Electron energy distributions locked to a vibrational mode

Conventions. The electron kinetic energy is u, the electron mass is m, and the speed is v(u) = √(2u/m). The isotropic part f₀(u) of the distribution is defined so that nₑ √u f₀(u) du electrons per volume have energies between u and u + du, with ∫₀^∞ √u f₀ du = 1. A Maxwellian then has f₀ ∝ exp(−u/kT), without a factor √u. A molecule has a lower level 0 and an upper level 1, separated by the energy U > 0. Their total populations per volume are n₀ and n₁, and their degeneracies are g₀ and g₁. The molecules are taken to be at rest and infinitely heavy, so an electron loses exactly U in an excitation and gains exactly U in a superelastic collision. Cross sections are averaged over initial states and summed over final states.

Problem 1. The superelastic cross section

Let σ(u) be the cross section for excitation 0 → 1, which requires u ≥ U, and σₛ(u) that for the superelastic process 1 → 0. Use detailed balance in thermal equilibrium to relate the two.

Solution. Excitation takes an electron from u + U to u, and the superelastic process takes it from u to u + U. In equilibrium at temperature T, detailed balance equates the rates of these two processes in each energy interval du:

n₀ σ(u+U) v(u+U) √(u+U) exp[−(u+U)/kT] = n₁ σₛ(u) v(u) √u exp(−u/kT).

Each product of a speed and a square root is proportional to an energy:

n₀ (u+U) σ(u+U) exp(−U/kT) = n₁ u σₛ(u).

The equilibrium populations obey n₁/n₀ = (g₁/g₀) exp(−U/kT). Inserting this ratio cancels the exponential and leaves

g₀ (u+U) σ(u+U) = g₁ u σₛ(u).   (1)

The temperature has dropped out. Cross sections are properties of a single collision, so (1) also holds when the electrons and the molecules are not in equilibrium.

A model cross section shows the relation at work. Let σ(u) = q(u−U)/u for u ≥ U, with a constant q. Then (1) gives the constant σₛ = q g₀/g₁. For Maxwellian electrons the excitation rate coefficient is proportional to

∫_U^∞ u σ exp(−u/kT) du = q (kT)² exp(−U/kT),

and the superelastic one, with the same prefactor, to

∫₀^∞ u σₛ exp(−u/kT) du = q (g₀/g₁)(kT)².

Their quotient is (g₁/g₀) exp(−U/kT), the equilibrium population ratio.

Problem 2. The net transfer between two energies

The populations n₀ and n₁ and the function f₀ are now arbitrary. Find the net rate, per electron and per unit energy, at which collisions transfer electrons from u + U down to u.

Solution. Per electron, the number in du at the upper energy is √(u+U) f₀(u+U) du. Each of these electrons excites molecules at the rate n₀ σ(u+U) √(2(u+U)/m). The downward transfer per unit energy is therefore

√(2/m) n₀ (u+U) σ(u+U) f₀(u+U).

In the same way the upward transfer is

√(2/m) n₁ u σₛ(u) f₀(u).

Relation (1) replaces u σₛ(u) by (g₀/g₁)(u+U) σ(u+U). With the definitions

K(u) = √(2/m) n₀ (u+U) σ(u+U),   r = n₁g₀/(n₀g₁),

the net downward transfer becomes

J(u) = K(u) [f₀(u+U) − r f₀(u)].   (2)

The cross section enters through the prefactor K alone. The sign of J is set by comparing f₀(u+U)/f₀(u) with the population ratio per state, r.

Problem 3. The ratio across one quantum

Suppose that excitation and superelastic collisions with this pair of levels are the sole processes acting on the electron energies. Let K(u) > 0 for all u considered. Find the condition on f₀ in the steady state, and state what remains undetermined.

Solution. Collisions connect an energy w in the interval 0 ≤ w < U with the energies w + U, w + 2U, and so on. These energies form a ladder with rungs k = 0, 1, 2, …. Write Jₖ = J(w+kU) for the net transfer from rung k+1 down to rung k. Rung k gains Jₖ from above and loses Jₖ₋₁ to the rung below, so the steady state requires

Jₖ − Jₖ₋₁ = 0 for k ≥ 1.

Rung 0 has no rung beneath it, since w − U would be negative. Its balance is J₀ = 0. The balance of rung 1 then gives J₁ = 0, and induction gives Jₖ = 0 on every rung. Because K is positive, (2) yields

f₀(u+U)/f₀(u) = r = n₁g₀/(n₀g₁).   (3)

Repeated use of (3) gives

f₀(w+kU) = rᵏ φ(w),   0 ≤ w < U.   (4)

The function φ is the distribution in the first interval. Ladders with different w exchange no electrons, so these collisions leave the shape of φ free. A constant φ would make f₀ a staircase with flat plateaus whose heights stand in the ratio r. An exponential φ can make it a Maxwellian. Both satisfy (3).

Problem 4. Excitation temperature and a ladder of levels

(a) Express (3) through the excitation temperature Tₓ, defined by n₁/n₀ = (g₁/g₀) exp(−U/kTₓ). (b) Extend the result to an oscillator with nondegenerate, equally spaced levels v = 0, 1, 2, … and transitions v ↔ v+1.

Solution. (a) The degeneracies cancel in r:

r = exp(−U/kTₓ).   (5)

The distribution falls by this factor across every interval of width U when Tₓ is positive and finite. Define P(u) = f₀(u) exp(u/kTₓ). Equations (3) and (5) give P(u+U) = P(u), hence

f₀(u) = exp(−u/kTₓ) P(u), with P periodic in U.

The slope of ln f₀, averaged over one full period of a continuous f₀, is −1/kTₓ. The local slope also contains the derivative of ln P and can differ from this average.

(b) Each transition contributes a term of the form (2), with its own prefactor Kᵥ and its own ratio rᵥ = nᵥ₊₁/nᵥ. All these terms connect the same energies, u and u + U. Their sum is

J(u) = Σᵥ Kᵥ(u) [f₀(u+U) − rᵥ f₀(u)].

The ladder argument of Problem 3 again gives J = 0, so

f₀(u+U)/f₀(u) = Σᵥ Kᵥ(u) rᵥ / Σᵥ Kᵥ(u).

This is a weighted mean of the population ratios. For a Boltzmann distribution over the oscillator levels at the vibrational temperature Tₓ, every rᵥ equals exp(−U/kTₓ). The weights then cancel, and (3) and (5) hold with K = Σᵥ Kᵥ.

Problem 5. How a weak field fills in the shape

Let a weak electric field heat the electrons. In the two-term approximation with a momentum-transfer frequency that does not depend on energy, the field produces the flux −A u^(3/2) df₀/du towards higher energy, where A > 0 is constant and proportional to the square of the field. Elastic energy exchange, electron–electron collisions, and the creation and loss of electrons are omitted. Take 0 < r < 1, independent of u, and find φ in the limit A → 0.

Solution. On rung k the steady state now reads

d/dw [A (w+kU)^(3/2) df₀(w+kU)/dw] + Jₖ − Jₖ₋₁ = 0,   J₋₁ = 0.   (6)

Sum over all rungs, assuming that Jₖ vanishes as k → ∞. The collision terms telescope to zero for any strength of the field. To leading order as A → 0, f₀ has the form (4), and the sum becomes

d/dw [S(w) φ′(w)] = 0,   S(w) = Σₖ rᵏ (w+kU)^(3/2),   k = 0, 1, 2, ….

One integration gives φ′(w) = −C/S(w), with a constant C.

The normalisation fixes C. Partial integration, with vanishing boundary terms, gives

∫₀^∞ u^(3/2) (−df₀/du) du = (3/2) ∫₀^∞ √u f₀ du = 3/2.

Folding the integral on the left into the first interval gives ∫₀^U S(w)(−φ′) dw = CU. Therefore C = 3/(2U).

A finite diffusive flux requires f₀ to be continuous at u = U, so φ(U) = rφ(0). Integrating φ′ across the interval then gives

(1−r) φ(0) = [3/(2U)] ∫₀^U dw/S(w).

In the scaled variables x = w/U and p(x) = U^(3/2) φ(w), the complete result is

s(x) = Σₖ rᵏ (x+k)^(3/2),
p(0) = (3/2)/(1−r) · ∫₀¹ dx/s(x),
p(x) = p(0) − (3/2) ∫₀ˣ dy/s(y).   (7)

The slope of f₀ is continuous as well. Since the k = 0 term of s(0) vanishes, s(0) = r s(1). Hence p′(1) = r p′(0), which is the condition for matching slopes at the boundary between two intervals.

The function s is positive, so p decreases throughout the interval. The field therefore selects a sloping shape from the many that (3) permits, and the flat staircase is excluded. The strength A has cancelled from this leading-order shape.

The constant C also gives the energy balance. The heating power per electron is A ∫₀^∞ u^(3/2)(−df₀/du) du = (3/2)A. In the steady state it equals U times the net excitation rate per electron, so that rate is (3/2)A/U. The individual transfers J vanish with A, in agreement with (3).

Problem 6. The first correction to the ratio

Find the correction to f₀(w+U)/f₀(w) for 0 < w < U to first order in A, and determine its sign.

Solution. For k = 0, equation (6) contains a single transfer term:

K(w) [f₀(w+U) − r f₀(w)] = −A d/dw [w^(3/2) df₀/dw].

The right side already carries the factor A, so the leading solution φ can be used there. With φ′ = −3/(2U S) it becomes

(3/2)(A/U) d/dw [w^(3/2)/S(w)].

Division by K(w) φ(w) and the change to scaled variables give

f₀(w+U)/f₀(w) = r + [3ε/(2p(x))] · d/dx [x^(3/2)/s(x)],   ε = A/[K(w) √U].   (8)

The dimensionless number ε compares field heating with the collisional transfer at the energy considered. To find the sign, write

x^(3/2)/s(x) = 1 / Σₖ rᵏ (1+k/x)^(3/2).

Every term with k ≥ 1 in the denominator decreases as x grows, so the quotient increases. The correction is positive: field heating raises the population at w + U above the value set by the molecules. The condition for using (3) in the first interval is that the second term in (8) be small compared with r.

Problem 7. Hydrogen with an excited vibrational mode

In a hydrogen processing plasma the vibrational quantum is given as U = 0.52 eV, and the vibrational temperature as 2500 K. Model the molecule as an oscillator with nondegenerate, equally spaced levels in a Boltzmann distribution, with single-quantum transitions. Find the ratio of f₀ across one, two and three quanta. Then find the shape of f₀ selected by a weak field, and the effect of field heating on a temperature inferred from f₀.

Solution. The thermal energy is kTₓ = 0.215 eV, so U/kTₓ = 2.41. Equation (5) gives

r = exp(−U/kTₓ) = 0.0895.

When the vibrational collisions dominate, the ratios are:

f₀(u+U)/f₀(u) = 0.0895
f₀(u+2U)/f₀(u) = 0.00801
f₀(u+3U)/f₀(u) = 7.16 × 10⁻⁴

They hold for every starting energy u at which the premises are met, and they do not depend on the size or shape of the excitation cross section.

The shape inside the first interval follows from (7). For comparison, a normalised Maxwellian at the temperature Tₓ has, in the same scaled units,

p_M(x) = (2/√π)(U/kTₓ)^(3/2) exp(−xU/kTₓ).

The values of U^(3/2) f₀ are:

u = 0: weak field 4.37; Maxwellian 4.23
u = U/4: weak field 2.21; Maxwellian 2.31
u = U/2: weak field 1.27; Maxwellian 1.27
u = 3U/4: weak field 0.737; Maxwellian 0.692
u = U: weak field 0.391; Maxwellian 0.379

At these energies the two distributions differ by less than one tenth of the Maxwellian value. Both fall by the same factor r from u = 0 to u = U. The drop is spread over the interval, as Problem 5 requires, and is not a jump at its end.

How does the weak-field shape depart from the Maxwellian over several quanta? The plot shows f₀ in the limit A → 0 divided by the normalised Maxwellian at Tₓ, with U = 0.52 eV and Tₓ = 2500 K held fixed. The quotient swings below and above 1 and repeats in every interval of width U, so both distributions fall by the same factor r across one quantum from any starting energy.

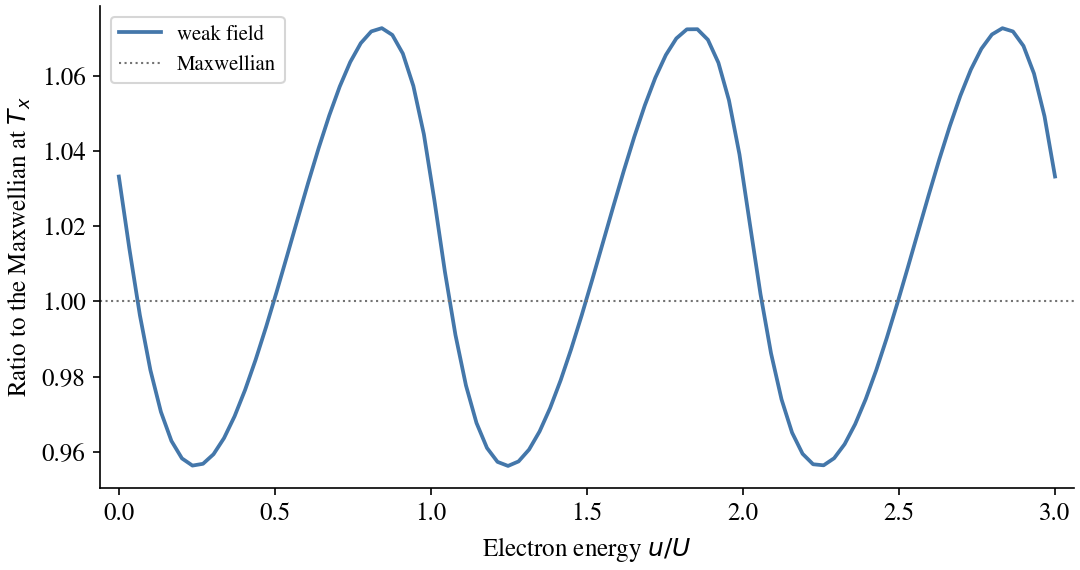

For the effect of heating, take an assumed strength ε = 0.001 at w = U/2. Equation (8) then gives

f₀(3U/2)/f₀(U/2) = 0.09005,

compared with r = 0.08948 in the limit of vanishing field. If this ratio is inserted in (5) as though the field were absent, the inferred temperature is

U / {k ln[f₀(U/2)/f₀(3U/2)]} = 2506.6 K.

It exceeds the vibrational temperature by 6.6 K. The excess belongs to the model with the assumed ε, and its sign follows from the positive correction in (8). As ε → 0 the inferred temperature returns to Tₓ, and the distribution falls by the vibrational Boltzmann factor across each quantum.